UTILISATION AND UNIFORMITY IN PLUG FLOW OVER ONE REACTIVE WALL: LIMITS AND SCALING
Dilute WF₆ in excess H₂

1. Result

A gas carries WF₆ at uniform velocity U through a flat channel of height H. One wall consumes WF₆ over the length L; the opposite wall is inert. The loss per unit wall area is kC, where C is the number of WF₆ molecules per volume and k is a constant surface rate coefficient with the dimension of velocity. Then

E = 1 − exp(−Da), Da = kL/(UH),
N = E/(2 − E) = tanh(Da/2).

E is the utilisation, the fraction of the entering WF₆ that is consumed between x = 0 and x = L. N = (max − min)/(max + min) is the non-uniformity of film thickness over the same length. The inverse relations are

E = 2N/(1 + N), Da = ln[(1 + N)/(1 − N)].

The premises are steady flow, constant temperature and pressure, a stationary substrate, excess H₂, one W atom deposited per WF₆ lost, and a concentration that is uniform across the channel and carried along it by flow alone. Sections 3 and 4 give the leading corrections when the last premise or the linear rate law is relaxed.

The slope of the trade-off is dN/dE = 2/(2 − E)². One added point of utilisation costs half a point of non-uniformity as E → 0 and two points as E → 1.

2. Dimensional analysis

Let D be the diffusion coefficient of WF₆ in the gas, C₀ its inlet concentration, and Cₛ the concentration at which the surface rate saturates. The seven quantities k, U, L, H, D, C₀ and Cₛ contain three independent dimensions: length, time and number of molecules. They form four independent groups:

Da = kL/(UH), wall consumption against supply by flow;
β = kH/D, wall reaction against diffusion across the channel;
Pe = UL/D, flow against diffusion along the channel;
θ = C₀/Cₛ, inlet concentration against saturation.

A useful derived group is σ = Da/β = DL/(UH²), the residence time divided by the time H²/D for diffusion across the channel.

The basic result contains neither D nor Cₛ. If lengths along and across the channel are given separate dimensions, the remaining k, U, L and H contain three dimensions and form one group, Da. Hence E and N depend on U and H through the flow per unit width, q = UH. A reactor lengthened by a factor keeps both E and N when q is raised by the same factor.

3. Regimes and crossovers

Small Da:
E = Da − Da²/2 + …, N = Da/2 − Da³/24 + …, N = E/2 + E²/4 + ….

Large Da:
E = 1 − exp(−Da), N = 1 − 2exp(−Da) + ….

The leading forms Da and 1 for E meet at Da = 1. The forms Da/2 and 1 for N meet at Da = 2. In terms of utilisation, the tangents N = E/2 and N = 2E − 1 meet at E = 2/3, where the true value is N = 1/2.

Diffusion across the channel. For β ≪ 1, βDa ≪ 1 and π²σ ≫ 1,

N = tanh(Da/2) + (β/6)(1 − Da)/cosh²(Da/2) + ….

For weak depletion, Pe ≫ 1 and short residence, σ ≪ 1, the law changes to

E ≈ Da, N ≈ √(Da β/π) = k√[L/(πUD)].

The two weak-depletion forms of N, Da/2 and √(Da β/π), meet at σ = 4/π.

Diffusion along the channel. Let the reactive wall continue beyond L and let the inlet concentration be fixed. With the concentration uniform over the height, Da is replaced by

M = (Pe/2)[√(1 + 4Da/Pe) − 1].

For Da ≪ Pe, M = Da(1 − Da/Pe + …). For Da ≫ Pe, M = √(Da Pe) − Pe/2 + …. The leading forms meet at Da = Pe. The relation N = E/(2 − E) is unchanged when E counts the entering flux by flow and diffusion together.

The parameters, each varied with the others fixed, act as follows.

Rate coefficient k. At small k, both E and N are proportional to k. At large k, diffusion across the channel limits the supply. With diffusion along the channel neglected, which requires UH ≫ D, the downstream decay rate per length rises from k/(UH) towards π²D/(4UH²), with the factor 1 − 2/β as leading correction. The two leading rates meet at k = π²D/(4H).

Length L. In weak depletion and for UH ≫ D, N grows as √L for D/U ≪ L ≪ 4UH²/(πD) and as L beyond that crossover. For kH ≪ D ≪ U²H/k, depletion becomes strong around L = UH/k for E and 2UH/k for N.

Velocity U. For kH ≪ D ≪ kL²/H, with falling U, depletion becomes strong around U = kL/H for E and half that value for N. Below U = √(kD/H), diffusion along the channel takes over, and N tends to tanh{(L/2)√[k/(HD)]}. In the same range of D, once depletion is weak, N falls with rising U first as 1/U and then, above U = πDL/(4H²), as 1/√U, while E continues to fall as 1/U. 

Height H at fixed U. In weak depletion and for UL ≫ D, N falls as 1/H up to H = √[πDL/(4U)] and then tends to k√[L/(πUD)], which is independent of H. E continues to fall as 1/H. At small H, Da is large; below H = kD/U², M grows as 1/√H instead of 1/H.

Height H at fixed q. The basic result does not change. The groups β = kH/D and Da/Pe = kDH/q² are both proportional to H, so a lower channel reduces both diffusion corrections.

Diffusion coefficient D. The basic result requires kH ≪ D ≪ U²H/k together with σ ≫ 1. The lower bound keeps the concentration uniform across the channel, and the upper bound suppresses diffusion along it.

Inlet concentration C₀. In the linear range, C₀ scales the growth rate and leaves E and N unchanged. For the saturating model rate kC/(1 + C/Cₛ),

N = E/[2 − E + 2θ(1 − E)].

At fixed E, small θ multiplies the linear result by 1 − 2θ(1 − E)/(2 − E). At large θ, N = E/[2θ(1 − E)] to leading order, with the correction factor 1 − (2 − E)/[2θ(1 − E)]. The crossover is θ = (2 − E)/[2(1 − E)].

4. Numbers for a model WF₆/H₂ reactor

The given conditions are 673 K, 10000 Pa, a WF₆ mole fraction of 0.5 %, L = 20 cm, H = 1 cm and U = 50 cm/s. The assumed model parameters are k = 0.5 cm/s, D = 15 cm²/s and a film density of 6.0 × 10²² W atoms per cm³. All results below belong to this model.

The groups are Da = 0.200, β = 0.0333, Pe = 66.7 and σ = 6.00. The basic result gives

E = 18.1 %, N = 9.97 %.

With the ideal-gas law, C₀ = 5.38 × 10¹⁵ cm⁻³. The growth rate is 0.448 nm/s at the leading edge and 0.406 nm/s averaged over L.

Diffusion across the channel changes N to 10.4 %. Diffusion along the channel, taken alone, changes it to 9.94 %.

The velocity crossovers are:

diffusion along the channel: 2.74 cm/s;
strong depletion, judged by N: 5.00 cm/s;
strong depletion, judged by E: 10.0 cm/s;
incomplete mixing across the channel: 236 cm/s.

The operating velocity lies between the last two. As U → 0, N tends to 94.9 %. At a given higher velocity of 2000 cm/s, the basic result would give N = 0.250 %, whereas the short-residence law gives 0.728 %.

With rising velocity, N leaves the basic result and approaches the short-residence law, passing from one to the other around the mixing crossover at U = 236 cm/s. The plot shows N against U for fixed k = 0.5 cm/s, D = 15 cm²/s, L = 20 cm and H = 1 cm. The curve with diffusion across the channel sums the modes of Section 6; diffusion along the channel is neglected throughout.

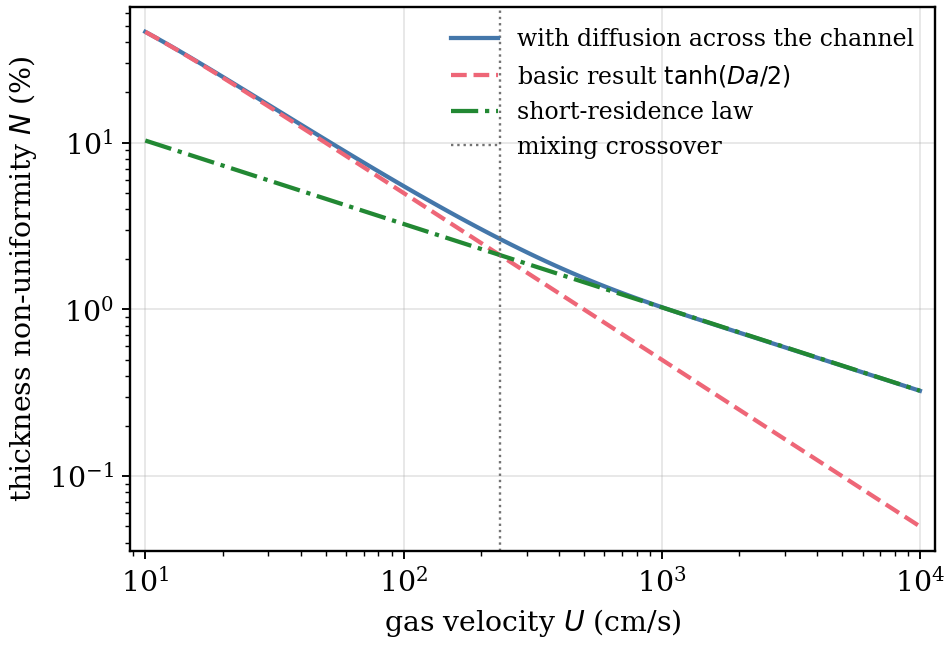

At the operating velocity, the height crossover is 2.17 cm. The length crossover for mixing is 4.24 cm, and depletion becomes strong, judged by E, around L = 100 cm. The diffusion coefficient is bounded from below by kH = 0.500 cm²/s and, more strictly, by UH²/L = 2.50 cm²/s, where σ = 1; it is bounded from above by U²H/k = 5000 cm²/s. With diffusion along the channel neglected, the rate coefficient at which the two leading decay rates of Section 3 meet is 37.0 cm/s.

For a specified N, with U as the adjustable quantity, the basic result gives:

N = 5 %: E = 9.52 %, U = 99.9 cm/s; corrected N = 5.50 %.
N = 10 %: E = 18.2 %, U = 49.8 cm/s; corrected N = 10.4 %.
N = 30 %: E = 46.2 %, U = 16.2 cm/s; corrected N = 30.2 %.

The corrected value includes diffusion across the channel to first order in β.

To test the linearisation, take an assumed θ = 0.05 in the saturating rate. At the same Da, E becomes 17.4 % and N becomes 9.12 %.

The overall reaction WF₆ + 3H₂ → W + 6HF fixes the effect of dilution. If x₀ is the inlet mole fraction of WF₆ and H₂ makes up the rest, the consumed fraction of H₂ is 3x₀E/(1 − x₀) = 0.27 %. Each WF₆ consumed adds two gas molecules net, so the total molar flow rises by 2x₀E = 0.18 %. These are the changes set aside by constant k and constant U.

5. Proof of the basic result

For unit width, the WF₆ balance over a slice dx is

UH C(x) − UH C(x + dx) = kC(x)dx.

Thus dC/dx = −kC/(UH), and C(x) = C₀exp[−kx/(UH)]. The outlet fraction is r = C(L)/C₀ = exp(−Da), which gives E = 1 − r.

After a deposition time t, the thickness is kC(x)t/n, where n is the number of W atoms per film volume. It is largest at x = 0 and smallest at x = L. The common factor kC₀t/n cancels:

N = (1 − r)/(1 + r) = E/(2 − E).

Multiplying numerator and denominator by exp(Da/2) gives tanh(Da/2). The average growth rate is (kC₀/n)E/Da. It tends to kC₀/n at small Da and to the supply limit UHC₀/(nL) at large Da.

The small-Da forms are the Taylor series of the exponential and of tanh. For large Da, N = (1 − r)/(1 + r) = 1 − 2r + 2r² − …. Since r = 1 − E, the leading two terms are 2E − 1, the tangent at E = 1.

6. Proof of the corrections for diffusion across the channel

Let Y be the distance from the reactive wall divided by H, and let s = Dx/(UH²), so that s = σ at x = L. For c = C/C₀,

∂c/∂s = ∂²c/∂Y², ∂c/∂Y = βc at Y = 0, ∂c/∂Y = 0 at Y = 1, c = 1 at s = 0.

Separation of variables gives modes cos[λ(1 − Y)]exp(−λ²s) with λ tan λ = β. These are orthogonal by the Sturm–Liouville theorem. Projection of c = 1 gives each mode the wall amplitude

2 sin λ cos λ/(λ + sin λ cos λ) = 2β/(λ² + β² + β).

The last step uses tan λ = β/λ. All amplitudes are positive, so the wall concentration falls steadily from 1 and the thickness extremes remain at the two ends.

For small β, λ tan λ = λ² + λ⁴/3 + … gives λ² = β − β²/3 + … for the first mode. Its wall amplitude is 1 − β/3 + …. The other modes carry factors of at most exp(−π²σ). Hence the outlet-to-inlet thickness ratio is

r = (1 − β/3)exp[−Da(1 − β/3)] = exp(−Da)[1 − (β/3)(1 − Da)] + ….

Since dN/dr = −2/(1 + r)², the change in N is (2β/3)(1 − Da)exp(−Da)/[1 + exp(−Da)]². This equals (β/6)(1 − Da)/cosh²(Da/2).

For large β, put λ = π/2 − ε in the first mode. Then cot ε ≈ 1/ε gives ε ≈ π/(2β), so λ² = (π²/4)(1 − 2/β + …). The decay rate per length is λ²D/(UH²), which gives the limit stated for k.

For weak depletion, write c = 1 − βv. To first order in k, the wall condition is −∂v/∂Y = 1 at Y = 0. The solution is

v = s + (1 − Y)²/2 − 1/6 − (2/π²) Σ exp(−m²π²s)cos(mπY)/m²,

with m = 1, 2, …. It satisfies the diffusion equation and both wall conditions, and the Fourier series of (1 − Y)²/2 − 1/6 makes it vanish at s = 0. Its average over Y is s, so E = βσ = Da.

At the reactive wall, dv/ds = 1 + 2Σ exp(−m²π²s). Poisson summation turns this into [1 + 2Σ exp(−m²/s)]/√(πs). For small s, integration gives v = 2√(s/π). Therefore N = βv/2 = β√(σ/π) = √(Da β/π). Equating this with Da/2 gives Da = 4β/π, or σ = 4/π.

7. Proof of the corrections for diffusion along the channel and for saturation

With diffusion along the channel and C uniform over the height,

U dC/dx = D d²C/dx² − kC/H.

The decaying solution C₀exp(−μx) requires Dμ² + Uμ − k/H = 0. Its positive root gives M = μL as stated. Expanding the square root for small and large Da/Pe gives the two limits. The total flux UC − D dC/dx = (U + Dμ)C has the same exponential profile as C. Hence E = 1 − exp(−M), N = tanh(M/2), and the trade-off is preserved.

For the saturating rate, the scaled balance is dc/dX = −Da c/(1 + θc), with X = x/L. Integration gives

ln r + θ(r − 1) = −Da, r = 1 − E.

To first order in θ at fixed Da, E is lowered by θE(1 − E). The growth rates at inlet and outlet are in the ratio 1/(1 + θ) to r/(1 + θr). Their difference divided by their sum is

N = (1 − r)/(1 + r + 2θr) = E/[2 − E + 2θ(1 − E)].

Setting θ = 0 recovers E/(2 − E).